Recovering a crossover notch from its AM-AM curve

I treat a push-pull LDMOS stage as two matched memoryless halves, so its output current f(x), taken continuous, is odd in the input voltage x. Under drive A cos θ the fundamental amplitude is

g(A) = (4/π) ∫₀^(π/2) f(A cos θ) cos θ dθ.

For f = xⁿ, g = (4/π)Wₙ₊₁Aⁿ, where Wₙ = ∫₀^(π/2) cosⁿu du. Wallis's identity WₙWₙ₊₁ = π/[2(n+1)] then gives x∫₀^(π/2) g(x cos u) du = 2∫₀ˣ f(y) dy. Linearity and Weierstrass's approximation theorem extend this to continuous odd f. Differentiating,

f(x) = ½ d/dx { x ∫₀^(π/2) g(x cos u) du }.  (1)

Scaling

I assume a model curve without saturation,

g = Gwa(1 − d/r), a = A/w, r = √(1+a²),

with limiting transconductance G, notch width w (a voltage) and depth 0 < d ≤ 1. Dimensionally, f/(Gw) depends on s = x/w and d, and distortion ratios depend on a and d.

With t = sin u, the notch term's integral in (1) becomes ∫₀¹ s dt/√(1+s²−s²t²) = arctan s. Hence

f/(Gw) = s − (d/2)[arctan s + s/(1+s²)],
df/dx = G[1 − d/(1+s²)²].

Small and large signals

Expanding, I find

s ≪ 1: f/(Gw) ≈ (1−d)s + 2ds³/3,
s ≫ 1: f/(Gw) ≈ s − πd/4 + d/(3s³).

The asymptote of f crosses zero at x = πdw/4, that of g at A = dw. The deficit G − df/dx halves at s = √(√2−1), whereas G − g/A halves at a = √3. The half-deficit point of the gain g/A thus lies 2.69 times as far out as that of the slope df/dx, whatever the depth.

Third harmonic

With ρ = a/(1+r), arctan(a cos θ) = Im ln[(1+iρe^(iθ))(1+iρe^(−iθ))], whose cos 3θ coefficient is −2ρ³/3. Applying a∂/∂a gives −2ρ³/r for the term s/(1+s²). The third harmonic is thus Gwdρ³(1/3 + 1/r), and its ratio to the fundamental is

H = d[1 − 4/(r+1)²]/[3(r−d)].

Its limits are

a² ≪ 1−d: H ≈ [da²/(6(1−d))]·[1 − 5a²/8 − a²/(2(1−d))],
a ≫ 1: H ≈ [d/(3a)]·(1 + d/a).

For d = 1 the small-drive law is instead H ≈ (1 − 3a²/8)/3, so backing off no longer removes the distortion.

Crossover and depth

For d < 1, H vanishes at both extremes of drive, and I place the crossover at its maximum. With p = r+1, stationarity requires p³ − 12p + 8(1+d) = 0. The root above 2 gives

p = 4 cos{⅓ arccos[−(1+d)/2]},
a_peak = √(p(p−2)), H_peak = 8d/(3p³).

For a shallow notch, p ≈ p₀ − 8d/(3p₀²−12) with p₀ = 4 cos(2π/9). Then a_peak tends to 1.81 and H_peak ≈ 0.0927 d(1 + 0.484 d).

For a deep notch, ε = 1−d ≪ 1, the cubic reads (p−2)²(p+4) = 8ε, so p − 2 ≈ 2√(ε/3). The peak moves toward zero drive as a_peak ≈ 2(ε/3)^(1/4), with H_peak ≈ [1 − √(3ε)]/3.

Numbers

I assume G = 4 S, w = 0.25 V and d = 0.6. The model's transconductance at the origin is 1.60 S. Its deficit halves at x = 161 mV, against A = 433 mV for the deficit of the gain g/A. The asymptotic intercepts are 118 mV for f and 150 mV for g. The third harmonic, expressed as 20 log₁₀H, peaks at -21.7 dB for A = 341 mV. It falls to -52.2 dB at A = 25 mV and to -33.8 dB at A = 2.5 V.

The third-harmonic peak rises and moves toward zero drive as the notch deepens, until at d = 1 it becomes a plateau at H = 1/3, or -9.5 dB. I plot 20 log₁₀H against A for five depths at w = 0.25 V and mark the peak for d = 0.6. At large drive every curve falls as 1/A, whereas at small drive H vanishes, as A², only for d < 1.

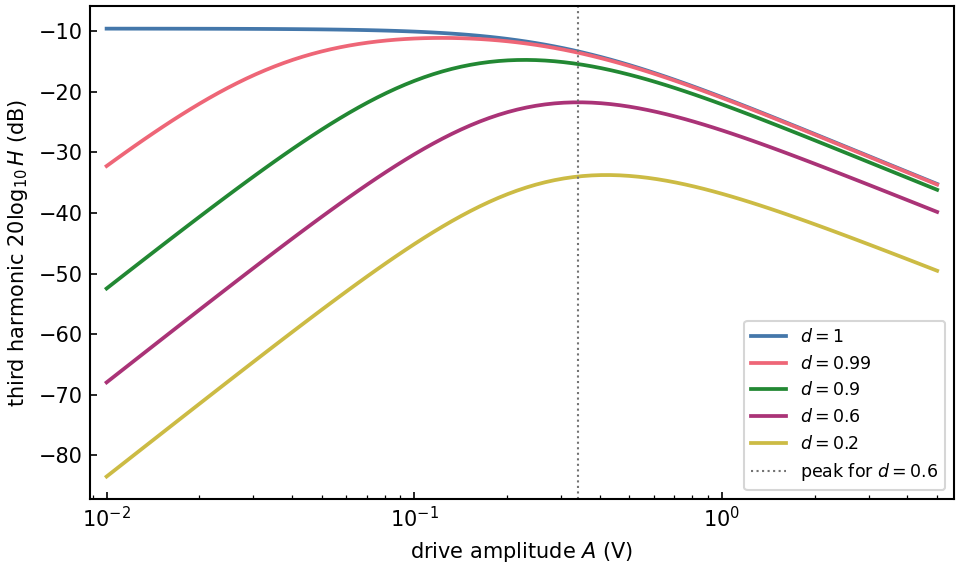

